\section*{Threshold for a second hole band in an h-BN-gated diamond channel}

\subsection*{Problem}

A gate on hexagonal boron nitride (h-BN) holds a sheet of holes at a hydrogen-terminated diamond surface. The sheet density is $p$, in holes per area. Two hole bands, heavy (h) and light (l), have their edges at the same energy in the bulk. Each band is parabolic, the bands are not coupled, and every subband has a twofold spin degeneracy. The surface is a hard wall at $z=0$, with diamond at $z>0$.

\textbf{Data.}
\begin{itemize}
\item Static relative permittivity of diamond: $\varepsilon_r=5.7$ (compiled value, 300 K, Ioffe Institute). The model uses it at zero temperature as well.
\item Assumed masses normal to the surface, in units of the electron mass $m_e$: $\mu_h=0.6$ and $\mu_l=0.3$.
\item Assumed masses in the plane, in the same units: $\mu_\parallel=0.4$ for the heavy band and $\mu_{\parallel l}=0.3$ for the light band.
\item Two gate settings: $p_1=0.1\ \mathrm{nm^{-2}}$ and $p_2=0.3\ \mathrm{nm^{-2}}$, where $1\ \mathrm{nm^{-2}}=10^{14}\ \mathrm{cm^{-2}}$.
\end{itemize}

\textbf{Tasks.} At zero temperature:
(a) find the density $p_c$ at which the light band begins to fill;
(b) decide for each gate setting whether the light band holds any holes;
(c) find the light-band density at $p_2$.

\textbf{Conventions.} Hole energy is counted positive into the valence band, so holes fill the lowest hole energies first. The symbol $q$ is the positive elementary charge, $F$ is the magnitude of the field that pulls holes towards the surface, and $\varepsilon=\varepsilon_r\varepsilon_0$. Masses with units are $m_h=\mu_h m_e$, $m_l=\mu_l m_e$, $m_\parallel=\mu_\parallel m_e$ and $m_{\parallel l}=\mu_{\parallel l}m_e$.

\subsection*{Step 1: The field of the well}

Let $n(z)$ be the hole density per volume. The holes are taken as the sole charge in the diamond, and the field vanishes deep inside. Gauss's law then gives
\begin{equation}
F(z)=\frac{q}{\varepsilon}\int_z^\infty n(z')\,dz',\qquad F(0)=\frac{qp}{\varepsilon}.
\end{equation}

\emph{Predict: what field does a hole feel on average, as a fraction of the surface field?}

Since $n=-(\varepsilon/q)\,dF/dz$, the average over the sheet is
\begin{equation}
\frac1p\int_0^\infty nF\,dz=-\frac{\varepsilon}{qp}\int_0^\infty F\frac{dF}{dz}\,dz=\frac{\varepsilon F(0)^2}{2qp}=\frac12\,\frac{qp}{\varepsilon}.
\end{equation}
The fraction is one half, whatever the shape of $n(z)$. The model replaces $F(z)$ by this uniform average, the same for both bands:
\begin{equation}
F=\frac{f\,q\,p}{\varepsilon},\qquad f=\frac12 .
\end{equation}
At fixed $p$, neither the thickness nor the permittivity of the h-BN enters this field.

\subsection*{Step 2: The levels}

For a band of normal mass $m$ the envelope function obeys
\begin{equation}
-\frac{\hbar^2}{2m}\frac{d^2\psi}{dz^2}+qFz\,\psi=E\psi,\qquad \psi(0)=0,\quad \psi(\infty)=0 .
\end{equation}
With the length $\ell=(\hbar^2/2mqF)^{1/3}$, the decaying solution is the Airy function $\psi=\mathrm{Ai}\!\left(z/\ell-E/(qF\ell)\right)$. The wall requires $\mathrm{Ai}(-E/(qF\ell))=0$. If $a_n$ is the $n$th positive root of $\mathrm{Ai}(-a)=0$, then
\begin{equation}
E_n=a_n\,qF\ell=a_n\left(\frac{\hbar^2q^2F^2}{2m}\right)^{1/3},\qquad a_1=2.338,\quad a_2=4.088.
\end{equation}

\emph{Predict: which band has the lowest level, and which level comes next?}

The energy varies as $m^{-1/3}$, so the band with the larger normal mass lies lowest. Two levels compete for second place: the first light level and the second heavy level. Their ratio does not depend on the field:
\begin{equation}
\frac{E_{h,2}}{E_{l,1}}=\frac{a_2}{a_1}\left(\frac{\mu_l}{\mu_h}\right)^{1/3}=1.39 .
\end{equation}
This exceeds 1, so the first light level comes next at every density. Its distance from the heavy ground level is
\begin{equation}
\Delta(p)=a_1\left(\frac{\hbar^2}{2}\right)^{1/3}\left(\frac{f q^2p}{\varepsilon}\right)^{2/3}\left[m_l^{-1/3}-m_h^{-1/3}\right].
\end{equation}

\subsection*{Step 3: The filling}

In the plane, a subband filled up to an energy $K$ above its bottom occupies a disc of radius $k_F=\sqrt{2m_\parallel K}/\hbar$. With two spin states,
\begin{equation}
p=2\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{m_\parallel K}{\pi\hbar^2}
\quad\Longrightarrow\quad
K(p)=\frac{\pi\hbar^2p}{m_\parallel}.
\end{equation}
Here $K(p)$ is the Fermi energy that results if all holes sit in the heavy ground subband. That arrangement has the lowest energy as long as $K(p)\le\Delta(p)$.

\emph{Predict: as $p$ rises from zero, does the light band start out empty or filled? Compare the powers of $p$ in $K$ and $\Delta$.}

The Fermi energy grows as $p$ and the splitting as $p^{2/3}$. Their ratio $K/\Delta$ grows as $p^{1/3}$ from zero, so the light band starts out empty and there is one crossing. Setting $K(p_c)=\Delta(p_c)$ and dividing by $p_c^{2/3}$ gives
\begin{equation}
p_c=\left\{\frac{a_1m_\parallel}{\pi\hbar^2}\left(\frac{\hbar^2}{2}\right)^{1/3}\left(\frac{fq^2}{\varepsilon}\right)^{2/3}\left[m_l^{-1/3}-m_h^{-1/3}\right]\right\}^3 .
\end{equation}
The in-plane mass here is that of the heavy band, because that band holds all the holes up to the threshold.

\subsection*{Step 4: Task (a), the threshold}

Carry out the cube and take out the electron mass:
\begin{equation}
p_c=\frac{a_1^3}{2\pi^3}\,\kappa^2\,\mu_\parallel^3\,B^3,\qquad
\kappa=\frac{f\,m_e q^2}{\hbar^2\varepsilon},\qquad
B=\mu_l^{-1/3}-\mu_h^{-1/3}.
\end{equation}

\emph{Predict: what unit must $\kappa$ have?}

The masses $\mu$ and the bracket $B$ are pure numbers and $p_c$ is an inverse area, so $\kappa$ is an inverse length. The unit check confirms it:
\begin{equation}
\frac{\mathrm{kg\,C^2}}{(\mathrm{J\,s})^2\,\mathrm{F\,m^{-1}}}
=\frac{\mathrm{kg\,m}}{\mathrm{J\,s^2}}=\mathrm{m^{-1}} ,
\end{equation}
where $\mathrm{C^2/F=J}$ and $\mathrm{J=kg\,m^2\,s^{-2}}$ were used. The values are
\begin{equation}
\kappa=20.8\ \mathrm{nm^{-1}},\qquad B=0.308,
\end{equation}
and therefore
\begin{equation}
\boxed{p_c=0.168\ \mathrm{nm^{-2}}}
\end{equation}

Check this result through the energies. At $p_c$ the field is $F=0.266\ \mathrm{V\,nm^{-1}}$. The first levels are
\begin{equation}
E_{h,1}=386\ \mathrm{meV},\qquad E_{l,1}=486\ \mathrm{meV}.
\end{equation}
Their difference is $100\ \mathrm{meV}$, and the Fermi energy is $K(p_c)=100\ \mathrm{meV}$. The two agree, as the threshold condition demands.

\subsection*{Step 5: Task (b), the two gate settings}

\emph{Predict: at which of the two densities does $K$ exceed $\Delta$?}

Because $K/\Delta=(p/p_c)^{1/3}$, comparing $p$ with $p_c$ settles the question. The energies show the same order:

\begin{center}
\begin{tabular}{cccc}
$p$ ($\mathrm{nm^{-2}}$) & $K$ (meV) & $\Delta$ (meV) & light band\\
\hline
$0.1$ & $59.8$ & $71.1$ & empty\\
$0.3$ & $180$ & $148$ & occupied
\end{tabular}
\end{center}

In the second row, $K$ is the Fermi energy that the heavy subband would need if it held every hole. Since it lies above the light level, some holes move to the light band.

The Fermi energy $K$ starts out below the splitting $\Delta$ and overtakes it at $p_c=0.168\ \mathrm{nm^{-2}}$, the density marked by the vertical line. Both energies are plotted against the sheet density $p$, with $f=\frac12$, $\varepsilon_r=5.7$, $\mu_h=0.6$, $\mu_l=0.3$ and $\mu_\parallel=0.4$ held fixed. To the right of the line, $K$ is still the value for a heavy subband that holds every hole.

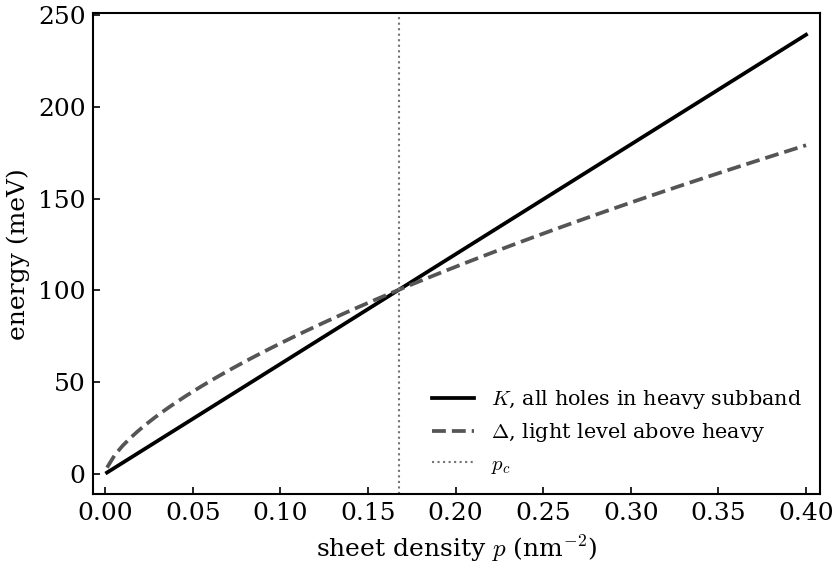

\emph{Predict: how would $p_c$ change if the full surface field, $f=1$, were put in place of the average?}

The threshold varies as $\kappa^2$, hence as $f^2$, so it would become four times as large, $0.670\ \mathrm{nm^{-2}}$. The setting $p_2$ would then fall below the threshold, and the answer for it would be reversed. The choice of $f$ decides this part of the problem.

\subsection*{Step 6: Task (c), sharing the holes above threshold}

Let $E_F$ be the Fermi energy measured from the bottom of the heavy ground subband. Above threshold the two subbands hold
\begin{equation}
p_h=\frac{m_\parallel E_F}{\pi\hbar^2},\qquad
p_l=\frac{m_{\parallel l}\,(E_F-\Delta)}{\pi\hbar^2},\qquad p_h+p_l=p .
\end{equation}
The splitting can be written through the threshold density, since $m_\parallel\Delta/(\pi\hbar^2)=p_c^{1/3}p^{2/3}$. Eliminating $E_F$ gives
\begin{equation}
p_l=\frac{m_{\parallel l}}{m_\parallel}\left(p-p_l-p_c^{1/3}p^{2/3}\right),
\end{equation}
and solving for $p_l$,
\begin{equation}
p_l=s\left(p-p_c^{1/3}p^{2/3}\right),\qquad s=\frac{\mu_{\parallel l}}{\mu_\parallel+\mu_{\parallel l}} .
\end{equation}
At $p=p_c$ this vanishes, so it joins the empty band below threshold without a jump.

At $p_2$, with $s=0.429$,
\begin{equation}
\boxed{p_l=0.0227\ \mathrm{nm^{-2}}}
\end{equation}
which is $7.57$ percent of the sheet. The heavy subband keeps $p_h=0.277\ \mathrm{nm^{-2}}$.

This sharing assumes that the second heavy level is empty. At $p_2$ the Fermi energy is $E_F=166\ \mathrm{meV}$, while the second heavy level lies $426\ \mathrm{meV}$ above the first. The Fermi energy is the smaller of the two, so the assumption holds. The second light level lies higher than the second heavy one and is empty too.

\emph{Predict: just above threshold, what share of each added hole goes to the light band? The densities of states alone suggest $s$.}

Differentiate the result at $p=p_c$:
\begin{equation}
\left.\frac{dp_l}{dp}\right|_{p_c}=s\left(1-\frac23\right)=\frac{s}{3}=0.143.
\end{equation}
The share is a third of the first guess. Each added hole also strengthens the field, which widens $\Delta$ and raises the light level relative to the heavy one while the Fermi energy climbs past it.